# Torsional rigidity: rectangle, thin open section, thin closed section

**Question.** (a) Find the torsion constant $J$ of a bar with a rectangular section $b\times t$. (b) Find its thin limit and its value for a square. (c) Find $J$ for a thin closed tube. (d) Find the factor by which a lengthwise slit lowers $J$ of a thin round tube. (e) Apply the results to the lowest torsional mode of a silicon nitride cantilever.

## Premises and conventions

1. The bar is homogeneous, isotropic and linearly elastic with shear modulus $G$. Strains and rotations are small, and there are no body forces.
2. The bar is prismatic with its axis along $z$. Its lateral surface is free of traction, and a torque $M$ acts on the ends.
3. The twist per unit length $\theta$ is uniform, and every section is free to warp by the same amount (Saint-Venant torsion).
4. The torsion constant is defined by $M=GJ\theta$. The torsional rigidity is $GJ$.

The displacements are
$$u_x=-\theta yz,\qquad u_y=\theta xz,\qquad u_z=\theta\,w(x,y).$$

## Part (a): the rectangle

**Step 1: stress function.** The displacements give two nonzero strains,
$$\gamma_{xz}=\theta(\partial_x w-y),\qquad \gamma_{yz}=\theta(\partial_y w+x).$$
The stresses are $\tau_{xz}=G\gamma_{xz}$ and $\tau_{yz}=G\gamma_{yz}$. They do not depend on $z$, so equilibrium reduces to $\partial_x\tau_{xz}+\partial_y\tau_{yz}=0$. In a simply connected section this is solved by a function $\psi$ with
$$\tau_{xz}=G\theta\,\partial_y\psi,\qquad \tau_{yz}=-G\theta\,\partial_x\psi .$$
Eliminating $w$ through $\partial_y\gamma_{xz}-\partial_x\gamma_{yz}=-2\theta$ gives
$$\nabla^2\psi=-2 .$$
Conversely, this equation makes the field $(\partial_y\psi+y,\,-\partial_x\psi-x)$ free of curl, so it is the gradient of a warping function $w$.

On the boundary the outward normal is $(dy/ds,-dx/ds)$, with $s$ running counterclockwise. The traction is therefore $G\theta\,d\psi/ds$, and it vanishes if $\psi$ is constant there. Adding a constant to $\psi$ changes no stress, so we set $\psi=0$ on the boundary.

**Step 2: torque.** With the divergence theorem and $\psi=0$ on the boundary,
$$M=\int(x\tau_{yz}-y\tau_{xz})\,dA=-G\theta\int(x\,\partial_x\psi+y\,\partial_y\psi)\,dA=2G\theta\int\psi\,dA .$$
Hence
$$J=2\int\psi\,dA .$$

**Step 3: solving for $\psi$.** Let the section be $|x|\le t/2$, $|y|\le b/2$. The function $t^2/4-x^2$ has Laplacian $-2$ and vanishes at $x=\pm t/2$. It must be cancelled at $y=\pm b/2$ by a harmonic function that also vanishes at $x=\pm t/2$.

For odd $n$, the functions $\cos(n\pi x/t)$ vanish at $x=\pm t/2$. We expand
$$\frac{t^2}{4}-x^2=\sum_{n\ \text{odd}}c_n\cos\frac{n\pi x}{t},\qquad c_n=\frac2t\int_{-t/2}^{t/2}\Big(\frac{t^2}{4}-x^2\Big)\cos\frac{n\pi x}{t}\,dx .$$
Here and below, $n$ runs over positive odd integers. Put $k=n\pi/t$ and $s_n=\sin(n\pi/2)=\pm1$. Since $\cos(kt/2)=0$, two integrations by parts give $4s_n/k^3$ for the integral, so
$$c_n=\frac{8t^2s_n}{\pi^3n^3}.$$
The solution is
$$\psi=\frac{t^2}{4}-x^2-\sum_{n\ \text{odd}}\frac{8t^2s_n}{\pi^3n^3}\cos\frac{n\pi x}{t}\,\frac{\cosh(n\pi y/t)}{\cosh(n\pi b/2t)} .$$
Each term of the sum is harmonic. The terms are bounded by $8t^2/(\pi^3n^3)$, so the series converges uniformly on the section. Its sum is therefore harmonic inside and has the required boundary values, and termwise integration is allowed.

**Step 4: integration.** The polynomial contributes
$$2b\int_{-t/2}^{t/2}\Big(\frac{t^2}{4}-x^2\Big)dx=\frac{bt^3}{3}.$$
For the series we need
$$\int_{-t/2}^{t/2}\cos\frac{n\pi x}{t}\,dx=\frac{2ts_n}{n\pi},\qquad \int_{-b/2}^{b/2}\frac{\cosh(n\pi y/t)}{\cosh(n\pi b/2t)}\,dy=\frac{2t}{n\pi}\tanh\frac{n\pi b}{2t}.$$
With $s_n^2=1$, the series contributes $-(64t^4/\pi^5)\sum\tanh(n\pi b/2t)/n^5$. Thus
$$\boxed{J=\frac{bt^3}{3}\left[1-\frac{192\,t}{\pi^5 b}\sum_{n\ \text{odd}}\frac{1}{n^5}\tanh\frac{n\pi b}{2t}\right]}$$

## Part (b): thin strip and square

Use $\tanh u=1-2/(e^{2u}+1)$ and
$$S=\sum_{n\ \text{odd}}\frac1{n^5}=\Big(1-\frac1{2^5}\Big)\zeta(5)=\frac{31}{32}\zeta(5),$$
where the even terms have been removed from the zeta series. Then
$$J=\frac{bt^3}{3}\left[1-\kappa\frac tb+\varepsilon\right],\qquad \kappa=\frac{192}{\pi^5}S,\qquad \varepsilon=\frac{192\,t}{\pi^5b}\sum_{n\ \text{odd}}\frac{2}{n^5(e^{n\pi b/t}+1)} .$$
The coefficient is $\kappa=$ 0.630. Because $e^{n\pi b/t}+1>e^{\pi b/t}$,
$$0<\varepsilon<2\kappa\,\frac tb\,e^{-\pi b/t}.$$
For $t/b\to0$ the correction $\varepsilon$ thus vanishes faster than any power of $t/b$, and
$$\boxed{J\to\frac{bt^3}{3}\Big(1-\kappa\frac tb\Big)}$$

The thin-strip line is hardly distinguishable from the full series up to about $t/b=1/2$, and falls below it towards the square, $t/b=1$. The curves show $J$ in units of $bt^3/3$, which depends only on $t/b$. At the square the line gives 0.370, against 0.422 from the series.

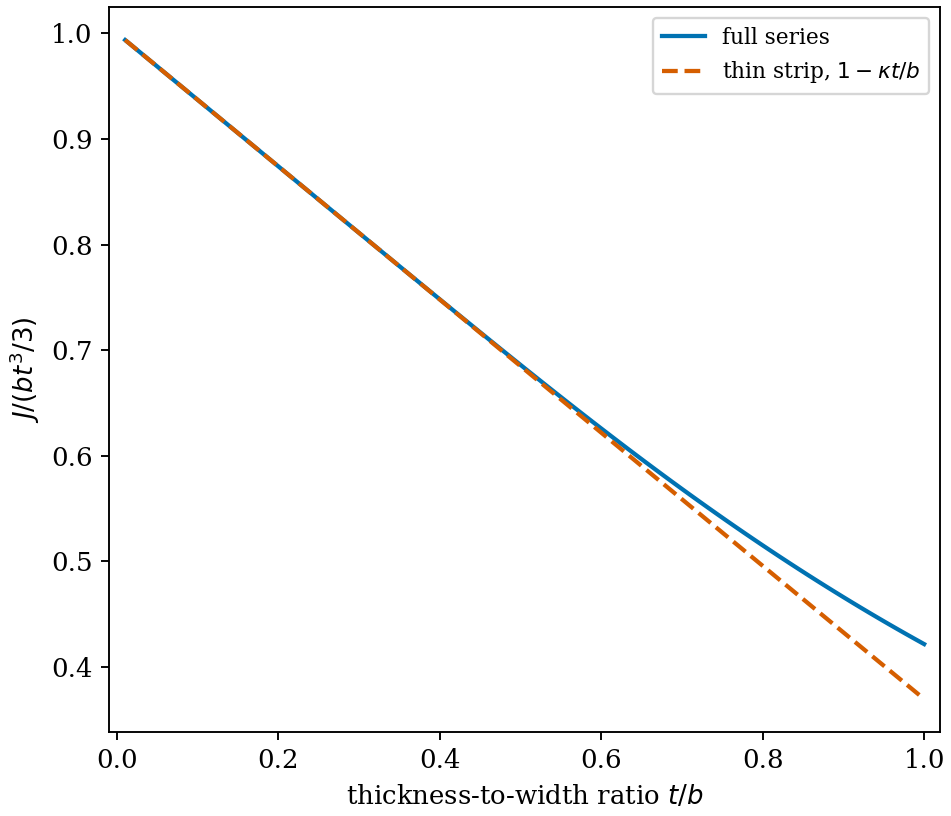

For a square, $b=t=a$, and the terms $n=1$ and $n=3$ of $\varepsilon$ give
$$\frac{J}{a^4}=\frac13\left[1-\kappa+\frac{384}{\pi^5}\left(\frac1{e^{\pi}+1}+\frac1{3^5(e^{3\pi}+1)}\right)\right],$$
which is 0.1406. The omitted terms are positive. Since $S-1<1$, they add less than $(128/\pi^5)e^{-5\pi}$, which is 6.3 × 10⁻⁸.

## Part (c): thin closed tube

Let $s$ run along the midline of the wall, which encloses the area $\Sigma$. The wall thickness is $t(s)$. The additional premise is a thin wall in which the shear stress $\tau$ is parallel to the midline and uniform across the thickness.

**Step 1: constant shear flow.** Cut out a piece of wall between $s_1$ and $s_2$, of length $dz$. The axial normal stress is zero, so the axial forces on the two lengthwise cuts must balance: $\tau(s_1)t(s_1)=\tau(s_2)t(s_2)$. The shear flow $q=\tau t$ is therefore constant around the tube.

**Step 2: torque.** Let $p$ be the signed perpendicular distance from the origin to the tangent of the midline. The element $ds$ contributes $qp\,ds$, and $\oint p\,ds=2\Sigma$. Therefore $M=2\Sigma q$.

**Step 3: single-valued warping.** From the strains in Part (a), the circulation of the shear strain around the midline is
$$\oint(\gamma_{xz}\,dx+\gamma_{yz}\,dy)=\theta\oint dw+\theta\oint(x\,dy-y\,dx)=2\Sigma\theta ,$$
because $w$ returns to its starting value on a closed wall. The left side equals $\oint(\tau/G)\,ds=(q/G)\oint ds/t$.

**Step 4: result.** Insert $q=M/(2\Sigma)$ and solve for $J=M/(G\theta)$:
$$\boxed{J=\frac{4\Sigma^2}{\oint ds/t}}$$
This is Bredt's formula. For a round tube with mean radius $R$ and constant $t$, $\Sigma=\pi R^2$ and $\oint ds/t=2\pi R/t$, so $J=2\pi R^3t$.

**Check without the thin-wall premise.** For a round tube, $w=0$ gives a circumferential stress $G\theta r$. It satisfies equilibrium and leaves both cylindrical surfaces free. Hence
$$J_{\rm closed}=\int r^2dA=\frac{\pi}{2}\left[\Big(R+\frac t2\Big)^4-\Big(R-\frac t2\Big)^4\right]=2\pi R^3t\left(1+\frac{t^2}{4R^2}\right),$$
which tends to Bredt's value as $t/R\to0$.

## Part (d): slitting the round tube

Cut the tube along one generator, with a cut of zero width and free faces. The section becomes simply connected, so the problem of Part (a) applies: $\nabla^2\psi=-2$, with $\psi=0$ on the whole boundary, including the cut. Let $b=2\pi R$, $r=R+\nu$ with $|\nu|\le t/2$, and $t\le R$. We enclose $J_{\rm slit}$ between two bounds. Both use
$$\int|\nabla\psi|^2dA=-\int\psi\nabla^2\psi\,dA=2\int\psi\,dA=J .$$

**Lower bound.** For any continuous, piecewise smooth $f$ that vanishes on the boundary, $2\int f\,dA=\int\nabla\psi\cdot\nabla f\,dA$. The Cauchy–Schwarz inequality then gives
$$J\ge\frac{4\left(\int f\,dA\right)^2}{\int|\nabla f|^2dA}.$$
Take $f=(t^2/4-\nu^2)\,g(s)$, where $s\in[0,b]$ is the arc length on the mean circle. Let $g$ rise linearly from 0 to 1 over a length $t$ at each face of the cut and equal 1 between. Then
$$\int g\,ds=b-t,\qquad \int g^2ds=b-\frac{4t}{3},\qquad \int g'^2ds=\frac2t .$$
The area element is $(1+\nu/R)\,d\nu\,ds$, and terms odd in $\nu$ integrate to zero. So $\int f\,dA=t^3(b-t)/6$. In the gradient integral, the part with $g'$ carries a factor $1/(1+\nu/R)=R/r$ with $r\ge R/2$, and $\int(t^2/4-\nu^2)^2d\nu=t^5/30$. Therefore
$$\int|\nabla f|^2dA\le\frac{t^3}{3}\Big(b-\frac{4t}{3}\Big)+\frac2t\cdot2\cdot\frac{t^5}{30}=\frac{t^3}{3}\Big(b-\frac{14t}{15}\Big)<\frac{bt^3}{3},$$
and
$$J_{\rm slit}>\frac{bt^3}{3}\Big(1-\frac tb\Big)^2 .$$

**Upper bound.** Let $\mathbf v$ be any smooth vector field with $\nabla\cdot\mathbf v=-2$. Since $\psi=0$ on the boundary,
$$\int\nabla\psi\cdot(\mathbf v-\nabla\psi)\,dA=-\int\psi\,\nabla\cdot(\mathbf v-\nabla\psi)\,dA=0 .$$
It follows that $\int|\mathbf v|^2dA=J+\int|\mathbf v-\nabla\psi|^2dA\ge J$. Choose the radial field $v_r=(R^2-r^2)/r$, whose divergence is $-2$. With $r=R+\nu$,
$$\int|\mathbf v|^2dA=2\pi\int_{-t/2}^{t/2}\nu^2\left(\frac{R^2}{r}+2R+r\right)d\nu,\qquad \frac{R^2}{r}=R-\nu+\frac{\nu^2}{r}.$$
The terms without $1/r$ give $2\pi Rt^3/3$. Because $r\ge R/2$, the last term gives at most $2\pi\,t^5/(40R)$. Hence
$$J_{\rm slit}\le\frac{bt^3}{3}\left(1+\frac{3t^2}{40R^2}\right).$$

**Ratio.** Both bounds tend to $bt^3/3=2\pi Rt^3/3$, the leading term of the flat strip of the same width. Dividing $J_{\rm closed}$ by the bounds gives
$$\frac{3R^2}{t^2}\,\frac{1+t^2/4R^2}{1+3t^2/40R^2}\le\frac{J_{\rm closed}}{J_{\rm slit}}<\frac{3R^2}{t^2}\,\frac{1+t^2/4R^2}{(1-t/b)^2}.$$
So, as $t/R\to0$,
$$\boxed{\frac{J_{\rm closed}}{J_{\rm slit}}\to3\left(\frac Rt\right)^2}$$
The slit divides the torsion constant by this factor.

## Part (e): torsional mode of a silicon nitride cantilever

**Mode stiffness.** The cantilever is clamped at $z=0$ and free at $z=L$. Let $\varphi(z,T)$ be the twist angle at time $T$. The model uses the local relation $M=GJ\,\partial_z\varphi$ along the whole length, so the clamp is taken not to restrain warping. The rotary inertia per unit length $I$ is uniform, and the inertia of the warping motion is left out. Angular momentum balance gives
$$I\,\partial_T^2\varphi=GJ\,\partial_z^2\varphi,\qquad \varphi(0)=0,\qquad \partial_z\varphi(L)=0 .$$
The lowest mode has the shape $\varphi=\Phi\sin(\pi z/2L)$, with tip amplitude $\Phi$. Its largest elastic energy is
$$U=\frac{GJ}{2}\int_0^L(\partial_z\varphi)^2dz=\frac{K\Phi^2}{2},\qquad K=\frac{\pi^2GJ}{8L}.$$
This defines the mode stiffness $K$ referred to the tip angle in radians.

**Data.** The film is modelled as isotropic with an assumed shear modulus $G=$ 100 GPa. The given dimensions are $L=$ 200 µm, $b=$ 20 µm and $t=$ 0.5 µm.

**Flat cantilever.** The thin-strip formula of Part (b) gives $J=$ 0.820 µm⁴. The mode stiffness is $K=$ 5.06 × 10⁻¹⁰ N m.

**Same wall closed into a tube.** A round tube with mean circumference $b$ and the same $t$ and $L$ has $R=b/2\pi=$ 3.18 µm. Bredt's formula gives $J=$ 101 µm⁴ and $K=$ 6.25 × 10⁻⁸ N m. This is 123.5 times the stiffness of the flat cantilever.

**Effect of a slit.** For this tube the limiting factor $3(R/t)^2$ is 121.6. The bounds of Part (d) place the ratio $J_{\rm closed}/J_{\rm slit}$ between 122.1 and 128.7.

**Answer.** In this model the flat cantilever has a torsional mode stiffness of 5.06 × 10⁻¹⁰ N m per radian of tip rotation.